# When a lopsided atom feels no net force

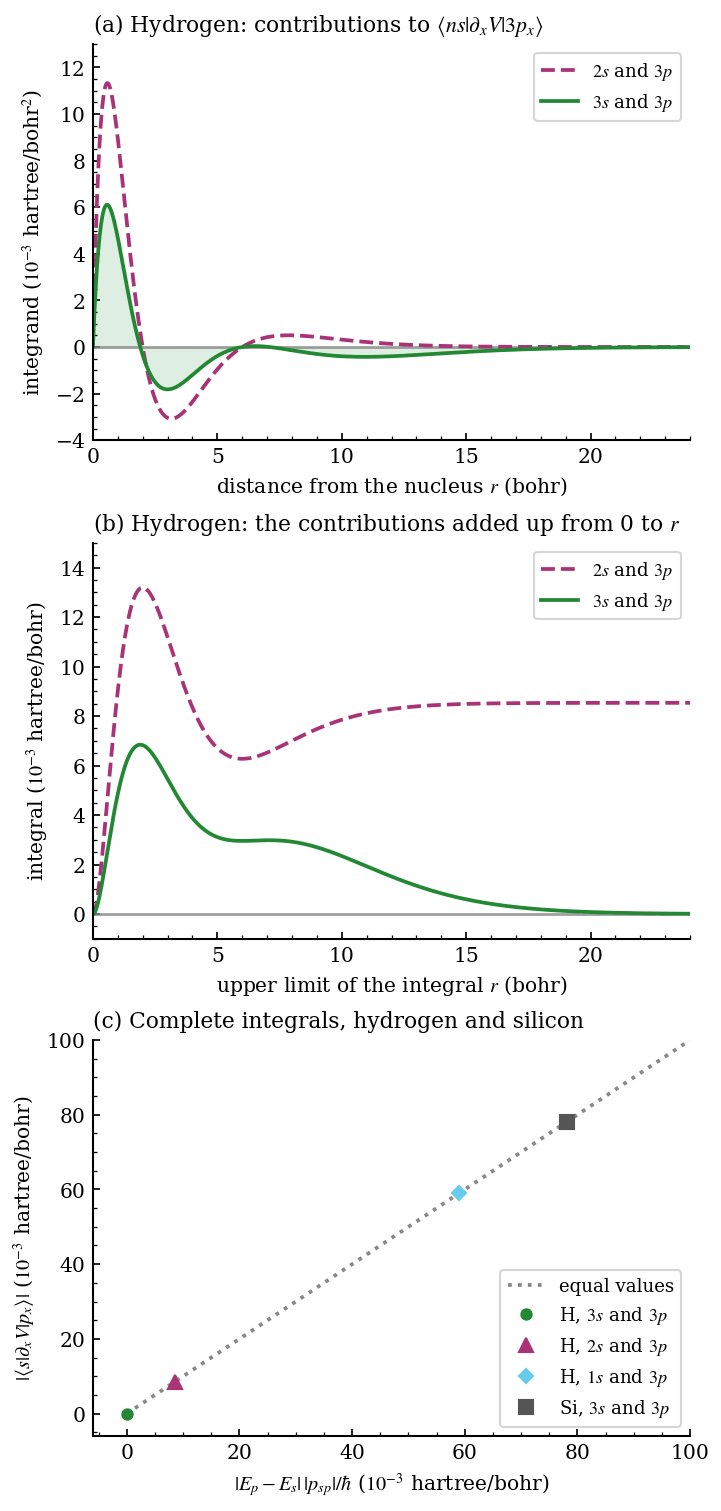

Mix a hydrogen $s$ state equally with $3p_x$, and the electron cloud shifts to one side of the nucleus. What average force does the electron feel? Apart from sign, it is the gradient of the potential energy $V$, and only the cross term $\langle ns|\partial_xV|3p_x\rangle$ can contribute. The top panel shows where that term comes from, distance by distance.

Inside 6 bohr the two curves tell much the same story: a tall positive peak, then a negative trough. Now look beyond 7 bohr. The dashed curve is positive there, the green one negative. Both are so shallow that you might wonder whether they count.

## Adding up the force

The middle panel answers that. Follow the green curve to its shelf near 6 bohr, and see how much is still left. The long, shallow trough outside removes all of it.

It has to. In nonrelativistic hydrogen, $3s$ and $3p$ have the same energy, so their mixture is itself a stationary state. Its average momentum cannot change, and the average force must therefore be zero, however lopsided the cloud. The trough before 6 bohr cancels more than half of the inner peak; weak pulls from far out cancel the rest.

The dashed curve settles at a finite value. A mixture of $2s$ and $3p$ is not stationary: its average momentum oscillates at the angular frequency $|E_p-E_s|/\hbar$. Force is the rate of change of momentum, so its amplitude is that frequency times the momentum amplitude:

$$|\langle s|\partial_xV|p_x\rangle|=\frac{|E_p-E_s|}{\hbar}\,|p_{sp}|,$$

where $p_{sp}$ is the momentum matrix element between the two states. Try it. The gap is $\tfrac18-\tfrac1{18}=0.069$ hartree. Read off the dashed plateau, divide by the gap, and you have $|p_{sp}|\approx0.12\,\hbar$/bohr, without ever differentiating an orbital.

## Leaving hydrogen

In the bottom panel, each point compares the two sides of this equation, computed separately. Find the two points labelled $3s$ and $3p$: one for hydrogen, one for silicon. Why are they so far apart? In silicon the inner electrons screen the nucleus, the potential is no longer purely Coulombic, and $3s$ and $3p$ separate by 0.241 hartree. This is a free atom in a local-density calculation, and the rule still holds, because all it needs of the potential is that it be a local function of position.

Finally, compare the silicon square with the blue diamond, hydrogen's $1s$ and $3p$. The diamond has the larger gap, 0.444 hartree, yet it lies lower. Divide each height by its gap: silicon's momentum element comes out about 2.4 times as large. A strong nucleus alone does not set the force between two states. The gap and the momentum element do.